\section{Ponderomotive force on an electron with collisional drag}

An electron in an oscillating electric field of nonuniform amplitude samples different field strengths during each period, so the force on it has a nonzero mean. We obtain this mean force in the presence of electron--neutral collisions by separating the motion into a rapid quiver and the motion of an oscillation centre.

\subsection{Premises}

SI units are used. The electron has mass $m$ and charge $-e$, with $e>0$. A dot denotes a time derivative, a prime denotes a derivative with respect to position, and $\langle\cdot\rangle$ is the average over one period $2\pi/\omega$ at a fixed position of the oscillation centre.

(i) The field is prescribed and longitudinal. It points along $x$ and equals $E_0(x)\cos\omega t$, where $E_0$ is real, independent of time and twice continuously differentiable. There is no magnetic field, and the motion is nonrelativistic and along $x$.

(ii) The neutral gas is at rest. Its whole effect on the electron is a drag force $-m\nu\dot x$, with a constant momentum-transfer rate $\nu\ge 0$ and no random force. Newton's second law then reads
\begin{equation}
\ddot x+\nu\dot x=-f(x)\cos\omega t,\qquad f(x)\equiv\frac{eE_0(x)}{m}.
\label{eq:pf-motion}
\end{equation}

(iii) The field is weakly nonuniform. In the region visited by the electron there are a field $E_*$ and a length $L$ such that $|E_0|\le E_*$, $|E_0'|\le E_*/L$ and $|E_0''|\le E_*/L^2$, and
\begin{equation}
\epsilon\equiv\frac{eE_*}{m\omega\Omega L}\ll 1,\qquad \Omega\equiv\sqrt{\omega^2+\nu^2}.
\label{eq:pf-eps}
\end{equation}
Orders of magnitude refer to $\epsilon\to0$ with $\nu/\omega$ bounded, so that $\Omega=O(\omega)$. The ratio $\nu/\omega$ need not be small.

(iv) The velocity $V$ that remains after the quiver is subtracted, defined below Eq.~\eqref{eq:pf-split}, is $O(\epsilon\omega L)$. The oscillation centre thus moves a distance of order $\epsilon L$ or less in one period.

\subsection{Quiver in a uniform field}

For constant $f$, Eq.~\eqref{eq:pf-motion} has a periodic solution $x=fq(t)$ with zero mean, where
\begin{equation}
\ddot q+\nu\dot q=-\cos\omega t .
\label{eq:pf-qeq}
\end{equation}
Insert $q=A\cos\omega t+B\sin\omega t$. The sine terms give $-\omega^2B-\nu\omega A=0$, and the cosine terms give $-\omega^2A+\nu\omega B=-1$. Hence $B=-\nu A/\omega$ and $A=1/\Omega^2$, so that
\begin{equation}
q(t)=\frac{1}{\Omega^2}\left(\cos\omega t-\frac{\nu}{\omega}\sin\omega t\right)
=\frac{\cos(\omega t+\delta)}{\omega\Omega},
\label{eq:pf-q}
\end{equation}
with $\cos\delta=\omega/\Omega$ and $\sin\delta=\nu/\Omega$. The quiver amplitude is
\begin{equation}
a=\frac{e|E_0|}{m\omega\Omega},
\label{eq:pf-amp}
\end{equation}
and $\epsilon$ is an upper bound on $a/L$. For a nonuniform field, premise (iii) and Eq.~\eqref{eq:pf-q} give
\begin{equation}
|fq|\le\epsilon L,\qquad |f'q|\le\epsilon,\qquad |f'\dot q|\le\epsilon\omega,\qquad |f''q|\le\frac{\epsilon}{L}.
\label{eq:pf-bounds}
\end{equation}

\subsection{Subtraction of the quiver}

In the nonuniform field define a new coordinate $X(t)$ by
\begin{equation}
x=X+f(X)\,q(t),
\label{eq:pf-split}
\end{equation}
and let $V=\dot X$. This change of variable is invertible, because $\partial x/\partial X=1+f'q\ge1-\epsilon>0$. From here on, $f$ and its derivatives are evaluated at $X$ unless another argument is shown. The chain rule gives
\begin{equation}
\begin{aligned}
\dot x&=(1+f'q)V+f\dot q,\\
\ddot x&=(1+f'q)\dot V+f''qV^2+2f'\dot q\,V+f\ddot q .
\end{aligned}
\label{eq:pf-chain}
\end{equation}
Substitute these expressions into Eq.~\eqref{eq:pf-motion}. By Eq.~\eqref{eq:pf-qeq}, the terms $f(\ddot q+\nu\dot q)$ equal $-f\cos\omega t$. Moving them to the right-hand side leaves
\begin{equation}
(1+f'q)(\dot V+\nu V)+2f'\dot q\,V+f''qV^2
=-\bigl[f(X+fq)-f(X)\bigr]\cos\omega t .
\label{eq:pf-full}
\end{equation}
No term has been dropped up to this point.

Taylor's theorem with the Lagrange remainder, together with Eq.~\eqref{eq:pf-bounds}, gives
\begin{equation}
f(X+fq)-f(X)=ff'q+\rho,\qquad |\rho|\le\tfrac12\epsilon^3\omega\Omega L .
\label{eq:pf-taylor}
\end{equation}
By Eq.~\eqref{eq:pf-bounds} and premise (iv), the terms $ff'q$ and $2f'\dot q\,V$ are $O(\epsilon^2\omega^2L)$, whereas $f''qV^2$ is $O(\epsilon^3\omega^2L)$. Division by $1+f'q=1+O(\epsilon)$ changes the second-order terms at third order. Equation~\eqref{eq:pf-full} therefore becomes
\begin{equation}
\dot V+\nu V=-ff'q\cos\omega t-2f'\dot q\,V+O(\epsilon^3\omega^2L).
\label{eq:pf-second}
\end{equation}
The product in the first term follows from Eq.~\eqref{eq:pf-q} and the double-angle formulas:
\begin{equation}
q\cos\omega t=\frac{1}{2\Omega^2}+\frac{1}{2\Omega^2}\left(\cos2\omega t-\frac{\nu}{\omega}\sin2\omega t\right).
\label{eq:pf-product}
\end{equation}
Its mean is $\langle q\cos\omega t\rangle=1/(2\Omega^2)$. This mean comes from the part of the displacement that is in phase with the field; the part in quadrature contributes to the second harmonic alone.

\subsection{Removal of the remaining oscillations}

The right-hand side of Eq.~\eqref{eq:pf-second} contains a steady term and two oscillating terms of the same order. When $\nu$ is comparable to $\omega$, the drag changes $V$ appreciably within one period, so $V$ cannot be held constant in an average of $2f'\dot q\,V$. We remove both oscillating terms by a second change of variables instead.

Introduce two periodic functions $r(t)$ and $s(t)$ with zero mean that satisfy
\begin{equation}
\ddot r+\nu\dot r=\frac{1}{2\Omega^2}-q\cos\omega t,\qquad \dot s-\nu s=-2q .
\label{eq:pf-rseq}
\end{equation}
By Eq.~\eqref{eq:pf-product}, the source of the first equation is a pure second harmonic. With $r=C\cos2\omega t+D\sin2\omega t$, comparison of coefficients gives $-4\omega^2C+2\nu\omega D=-1/(2\Omega^2)$ and $-4\omega^2D-2\nu\omega C=\nu/(2\omega\Omega^2)$. Solving this pair, and treating $s$ in the same way at the frequency $\omega$, we find
\begin{equation}
r=\frac{(2\omega^2-\nu^2)\cos2\omega t-3\nu\omega\sin2\omega t}{4\omega^2\Omega^2(4\omega^2+\nu^2)},
\qquad
s=-\frac{2\sin\omega t}{\omega\Omega^2}.
\label{eq:pf-rs}
\end{equation}
Thus $r=O(\omega^{-4})$ and $s=O(\omega^{-3})$ for every $\nu$ allowed by premise (iii), including $\nu=0$.

Define the position $Y$ and the velocity $U$ of the oscillation centre by
\begin{equation}
Y=X-ff'r-f'Vs,\qquad U=V+2f'qV-ff'\dot r .
\label{eq:pf-centre}
\end{equation}
The differences $Y-X$ and $U-V$ are $O(\epsilon^2L)$ and $O(\epsilon^2\omega L)$, respectively. It follows that $x=Y+f(Y)q+O(\epsilon^2L)$: the electron quivers about $Y$.

Two rules govern the time derivatives of the correction terms in Eq.~\eqref{eq:pf-centre}. First, differentiating a coefficient $f'$ or $ff'$ brings in a factor of order $V/L=O(\epsilon\omega)$ and so produces a third-order term. Second, where $\dot V$ is multiplied by $f'$ it may be replaced by $-\nu V$, because Eq.~\eqref{eq:pf-second} shows that the difference again produces a third-order term. For the position these rules give
\begin{equation}
\dot Y=V-ff'\dot r-f'V(\dot s-\nu s)+O(\epsilon^3\omega L)=U+O(\epsilon^3\omega L),
\label{eq:pf-Ydot}
\end{equation}
where the last step uses the equation for $s$. For the velocity they give
\begin{equation}
\dot U=\dot V+2f'\dot q\,V-2\nu f'qV-ff'\ddot r+O(\epsilon^3\omega^2L).
\label{eq:pf-Udot}
\end{equation}
Insert $\dot V$ from Eq.~\eqref{eq:pf-second}. The terms $2f'\dot q\,V$ cancel, and the definition of $U$ turns $-\nu V-2\nu f'qV$ into $-\nu U-\nu ff'\dot r$. Hence
\begin{equation}
\begin{aligned}
\dot U+\nu U&=-ff'\,\bigl(q\cos\omega t+\ddot r+\nu\dot r\bigr)+O(\epsilon^3\omega^2L)\\
&=-\frac{ff'}{2\Omega^2}+O(\epsilon^3\omega^2L),
\end{aligned}
\label{eq:pf-steady}
\end{equation}
by the equation for $r$. No explicit time dependence is left at second order. Since $Y-X=O(\epsilon^2L)$, evaluating $ff'$ at $Y$ instead of $X$ changes the right-hand side at fourth order.

\subsection{The mean force}

Multiply Eq.~\eqref{eq:pf-steady} by $m$ and use $ff'=(e^2/2m^2)\,d(E_0^2)/dx$. Through second order in $\epsilon$, under premises (i)--(iv), the oscillation centre obeys
\begin{equation}
\dot Y=U,\qquad m\dot U=-m\nu U+F(Y),
\label{eq:pf-averaged}
\end{equation}
with the ponderomotive force
\begin{equation}
\boxed{\,F=-\frac{e^2}{4m(\omega^2+\nu^2)}\,\frac{d(E_0^2)}{dx}\,}
\label{eq:pf-force}
\end{equation}
To this order $F$ equals $-mff'\langle q\cos\omega t\rangle$, which is the electric force averaged along the quiver orbit about a fixed centre.

The coefficient of $d(E_0^2)/dx$ is negative, so the force points towards weaker field, and it is even in the charge. The direction follows from the phase of the quiver. The in-phase displacement $f\cos\omega t/\Omega^2$ is opposite to the instantaneous electric force $-mf\cos\omega t$. The electron is therefore pushed towards the weak-field side while this displacement places it on the strong-field side, and that push exceeds the one in the other half period.

At a given field profile, collisions multiply the force by $\omega^2/\Omega^2$. One factor $\omega/\Omega$ comes from the reduced amplitude in Eq.~\eqref{eq:pf-amp}, and the other is the phase factor $\cos\delta$.

Because $\nu$ is constant, the force derives from a potential:
\begin{equation}
F=-\frac{d\Phi}{dx},\qquad \Phi=\frac{e^2E_0^2}{4m(\omega^2+\nu^2)}=\tfrac12mf^2\langle\dot q^2\rangle .
\label{eq:pf-potential}
\end{equation}
The last equality uses $\langle\dot q^2\rangle=1/(2\Omega^2)$, from Eq.~\eqref{eq:pf-q}, and identifies $\Phi$ with the mean kinetic energy of the quiver. Multiplying the second of Eqs.~\eqref{eq:pf-averaged} by $U$ gives
\begin{equation}
\frac{d}{dt}\left(\tfrac12mU^2+\Phi\right)=-m\nu U^2\le0 .
\label{eq:pf-energy}
\end{equation}
Since $0\le\Phi\le m(\epsilon\omega L)^2/4$, a centre released from rest keeps $|U|\le\epsilon\omega L/\sqrt2$. The averaged motion thus preserves premise (iv).

For release from rest at $t=0$, the integrating factor $e^{\nu t}$ turns Eq.~\eqref{eq:pf-averaged} into
\begin{equation}
U(t)=\frac1m\int_0^t e^{-\nu(t-\tau)}F\bigl(Y(\tau)\bigr)\,d\tau .
\label{eq:pf-integral}
\end{equation}
Let $\nu>0$, and let $F$ be positive and decrease with $x$. Then $U$ is positive, the centre moves away from its starting point $x_0$, and $F(Y)\le F(x_0)$. The integral of the exponential is less than $1/\nu$, so
\begin{equation}
U(t)<u_d\equiv\frac{F(x_0)}{m\nu},
\label{eq:pf-drift}
\end{equation}
where $u_d$ is the drift speed at which the drag balances the force at $x_0$.

\subsection{Numerical illustration}

Consider argon at a pressure $p=10$~Pa in the half-space $x>0$, bounded by a quartz window at $x=0$, with a field of frequency $\omega/2\pi=2.45$~GHz. The window enters as the boundary of the model region. On the gas side we assume a field normal to the window with the amplitude
\begin{equation}
E_0(x)=E_w\,e^{-x/L},
\label{eq:pf-profile}
\end{equation}
and assumed values $E_w=20$~kV/m and $L=5$~mm. This profile meets the bounds of premise (iii) with $E_*=E_w$. We also assume a gas temperature $T_g=300$~K and a constant momentum-transfer rate coefficient $K=1.0 \times 10^{-13}\ \mathrm{m^3\,s^{-1}}$. The results below belong to this model.

The ideal-gas law gives the density $n_g=p/(k_BT_g)=2.41 \times 10^{21}\ \mathrm{m^{-3}}$, where $k_B$ is Boltzmann's constant. Hence $\nu=Kn_g=2.41 \times 10^{8}\ \mathrm{s^{-1}}$. With $\omega=1.54 \times 10^{10}\ \mathrm{s^{-1}}$, we have $\nu/\omega=0.0157$ and $\epsilon=0.00297$, as premise (iii) requires.

Release the oscillation centre from rest at $x_0=1$~mm, where $E_0=16.4$~kV/m. Equation~\eqref{eq:pf-amp} gives a quiver amplitude $a=12.2\ \mu\mathrm{m}$, so the electron stays clear of the window. Its peak quiver speed $\omega a$ is a fraction $6.24 \times 10^{-4}$ of the speed of light. Equation~\eqref{eq:pf-potential} gives $\Phi(x_0)=49.7$~meV. For the exponential profile $d(E_0^2)/dx=-2E_0^2/L$, and Eq.~\eqref{eq:pf-force} becomes
\begin{equation}
F(x_0)=\frac{2\Phi(x_0)}{L}=3.19 \times 10^{-18}\ \mathrm{N},
\label{eq:pf-number}
\end{equation}
or $19.9$~eV/m, directed away from the window.

Collisions lower this force by the fraction $\nu^2/\Omega^2=2.46 \times 10^{-4}$ of its collisionless value. Their effect on the resulting motion is much larger. For $\nu=0$, Eq.~\eqref{eq:pf-energy} conserves the energy of the centre, which far from the window reaches the speed $eE_0(x_0)/(\sqrt2\,m\omega)=132$~km/s. With the drag, Eq.~\eqref{eq:pf-drift} keeps its speed below $u_d=14.5$~km/s, a fraction $0.11$ of the collisionless final speed.

Equations~\eqref{eq:pf-force} and \eqref{eq:pf-drift} extend this comparison of force and motion to other pressures. The figure shows $F(x_0)$ divided by its collisionless value and the bound $u_d$ divided by the collisionless final speed, for release at $x_0=1$~mm with the field, $T_g$ and $K$ held fixed. The force changes little until $\nu$ approaches $\omega$, which it equals at $p=638$~Pa, and falls as $p^{-2}$ well above that pressure, whereas $u_d$ already falls as $p^{-1}$ for $\nu\ll\omega$ and steepens to $p^{-3}$ for $\nu\gg\omega$.

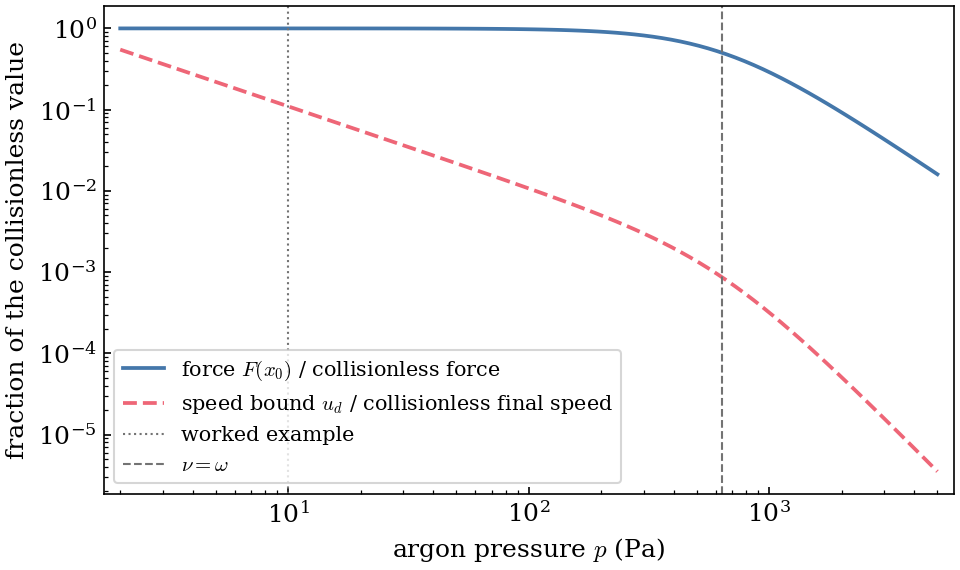

